# Does a spread in ion energy move the best etch energy away from $4E_{\rm th}$?

> I am working on HfO₂ etching in a BCl₃ plasma and want the ion energy that gives the greatest etch rate at fixed ion power per area $P$. I take the yield (formula units removed per ion) as $Y=A(\sqrt E-\sqrt{E_{\rm th}})$ for $E>E_{\rm th}$, and the ion flux as $\Gamma=P/E$. With $n_s$ formula units per volume in the film, I find the maximum at $E=4E_{\rm th}$, where the rate is
> $$R_0=\frac{AP}{4n_s\sqrt{E_{\rm th}}}.$$
> Here $E$ is an energy; if it is instead the number of electronvolts, then $P=eE\Gamma$ and an $e$ joins the denominator. My derivation gives every ion the same energy. Where does that matter, and what happens if the energies are spread?

**Short answer.** The assumption enters when you average the yield, not when you fix the power. Let $\sigma_4$ be the standard deviation of the ion energy when its mean is $4E_{\rm th}$. To second order in the spread, the greatest rate falls by the fraction $\sigma_4^2/(64E_{\rm th}^2)$. The shift of the best mean energy also depends on how the spread changes as you raise the bias.

## Where the single energy enters

Let $\langle\cdot\rangle$ be an average over the ions arriving at the surface, and let $\bar E=\langle E\rangle$. I keep your yield law, with $A$ and $E_{\rm th}$ independent of flux and energy, and take every ion to arrive above threshold.

The power balance is $P=\Gamma\langle E\rangle$, so $\Gamma=P/\bar E$ holds for any distribution. The rate is then

$$R=\frac{\Gamma\langle Y\rangle}{n_s}=\frac{AP}{n_s\bar E}\left(\langle\sqrt E\rangle-\sqrt{E_{\rm th}}\right).$$

Your derivation replaces $\langle\sqrt E\rangle$ by $\sqrt{\bar E}$. The square root is concave, so a spread makes $\langle\sqrt E\rangle$ smaller than $\sqrt{\bar E}$ and lowers the rate at a given mean energy.

## The first correction

Expand $\sqrt E$ about $\bar E$. The linear term averages to zero, and the quadratic term gives

$$\langle\sqrt E\rangle\simeq\sqrt{\bar E}-\frac{\sigma^2}{8\bar E^{3/2}},$$

where $\sigma$ is the standard deviation at mean energy $\bar E$. To find a maximum, we must also say how $\sigma$ varies with $\bar E$. Take

$$\sigma=\sigma_4\left(\frac{\bar E}{4E_{\rm th}}\right)^q .$$

Thus $q=0$ means a fixed width, and $q=1$ a width proportional to the mean.

Write $u=\bar E/E_{\rm th}$ and $s=\sigma_4/E_{\rm th}$. Then $R=AP\,r(u)/(n_s\sqrt{E_{\rm th}})$, with

$$r(u)\simeq \underbrace{u^{-1/2}-u^{-1}}_{r_0(u)}\;\underbrace{-\,\frac{s^2}{8}\left(\frac u4\right)^{2q}u^{-5/2}}_{c(u)} .$$

Without the correction, $r_0'(u)=u^{-2}(1-\sqrt u/2)$. This changes from positive to negative at $u=4$, which is your result, with $r_0(4)=1/4$. The other two derivatives needed there are

$$r_0''(4)=\frac34\,4^{-5/2}-2\cdot4^{-3}=-\frac1{128},\qquad c'(4)=\frac{(5-4q)s^2}{16\cdot128}.$$

The maximum moves by $\delta u=-c'(4)/r_0''(4)$, so

$$\boxed{\bar E_{\rm best}\simeq4E_{\rm th}+\frac{5-4q}{16}\,\frac{\sigma_4^2}{E_{\rm th}}}$$

For the height, the shift itself contributes nothing at this order because $r_0'(4)=0$. What remains is $c(4)=-s^2/256$, which we compare with $r_0(4)=1/4$:

$$\boxed{R_{\rm max}\simeq R_0\left(1-\frac{\sigma_4^2}{64E_{\rm th}^2}\right)}$$

The loss is therefore independent of $q$ at second order, while the shift is five times as large for a fixed width as for a proportional one. The sign of the shift follows from $c(u)\propto -u^{2q-5/2}$: for $q<5/4$ the loss term shrinks as the mean energy rises, so the best mean energy moves up.

## How large is it for your film?

No measured yield parameters enter here, so I use a model oxide film in place of HfO₂ in BCl₃. Its assumed parameters are $E_{\rm th}=$ 20 eV, $A=$ 0.05 eV$^{-1/2}$ and $n_s=$ 3 × 10²² cm⁻³. The chosen ion power is 0.1 W/cm². A single ion energy then gives a best energy of 80 eV and a rate of 0.582 nm/s.

For the spread, I assume two equal groups of ions at $\bar E-\sigma$ and $\bar E+\sigma$, with $\sigma_4=$ 30 eV. This distribution lets us maximise the full rate, with

$$\langle\sqrt E\rangle=\tfrac12\left(\sqrt{\bar E+\sigma}+\sqrt{\bar E-\sigma}\right),$$

and compare it with the second-order formulas. Both groups lie above threshold at the maxima found.

Maximising the full rate means finding the top of each curve of $R$ against $\bar E$, plotted here for a single energy and for the two groups with $\sigma_4=$ 30 eV, at $E_{\rm th}=$ 20 eV, $P=$ 0.1 W/cm² and the values of $A$ and $n_s$ above. Either spread lowers the maximum and moves it above $4E_{\rm th}$, clearly for the fixed width and only slightly for the proportional one. All three maxima are broad, so the rate at $4E_{\rm th}$ stays close to the greatest rate on each curve.

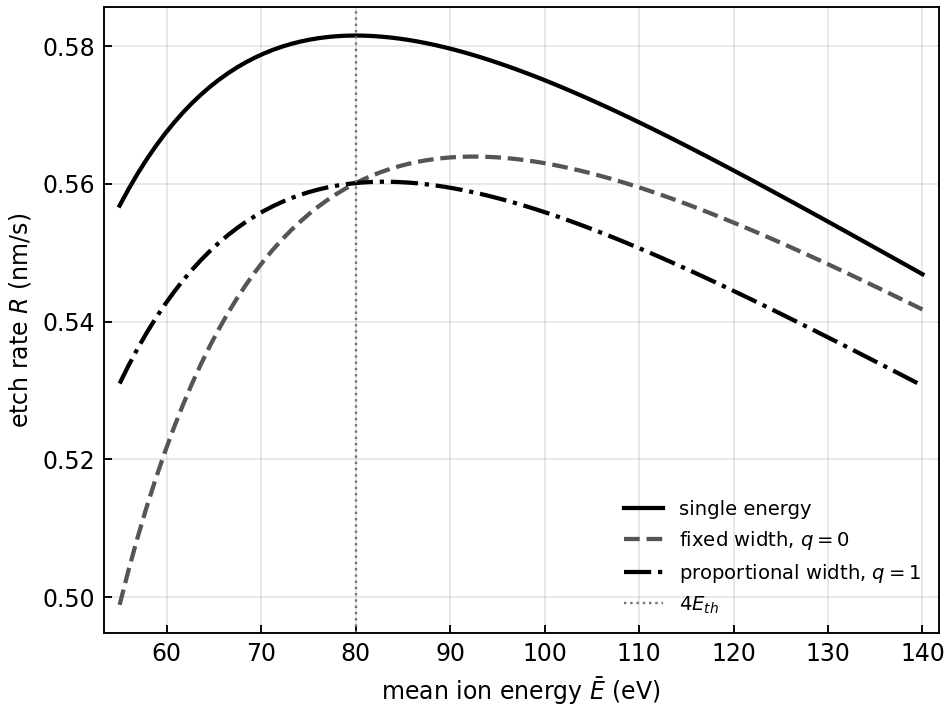

| Quantity | Fixed width, $q=0$ | Proportional width, $q=1$ |
|---|---:|---:|
| Shift of best mean energy, formula (eV) | 14.1 | 2.81 |
| Shift of best mean energy, full average (eV) | 12.5 | 3.03 |
| Loss of greatest rate, formula (%) | 3.52 | 3.52 |
| Loss of greatest rate, full average (%) | 3.02 | 3.65 |
| Greatest rate, full average (nm/s) | 0.564 | 0.560 |

These figures belong to the model. With another threshold or width, use the ratio $\sigma_4/E_{\rm th}$: doubling it multiplies the second-order rate loss by four.

The proportional case also has a closed form. If $\sigma=\kappa\bar E$, then $\langle\sqrt E\rangle=g\sqrt{\bar E}$ with

$$g=\tfrac12\left(\sqrt{1+\kappa}+\sqrt{1-\kappa}\right).$$

Maximising $g/\sqrt u-1/u$ gives $u=4/g^2$ and a greatest rate $g^2R_0$. Here $\kappa=\sigma_4/(4E_{\rm th})=$ 0.375 and $g=$ 0.9816, which reproduces the right-hand column.

## Do you need to retune the bias?

Suppose you leave the mean energy at $4E_{\rm th}$. Near the maximum the rate is parabolic, so the leading cost of not retuning is

$$\frac{R_{\rm max}-R(4E_{\rm th})}{R_0}\simeq\frac{(\delta u)^2}{64}.$$

Since $\delta u$ is proportional to $\sigma_4^2$, this cost is of fourth order in the width. For the fixed-width model the formula gives 0.77%, and the full average gives 0.66%.

So in this model most of the rate loss comes from the spread itself, and retuning the mean energy recovers the smaller part. Keeping $4E_{\rm th}$ as the target for the **mean** ion energy costs less than one percent of $R_0$ here.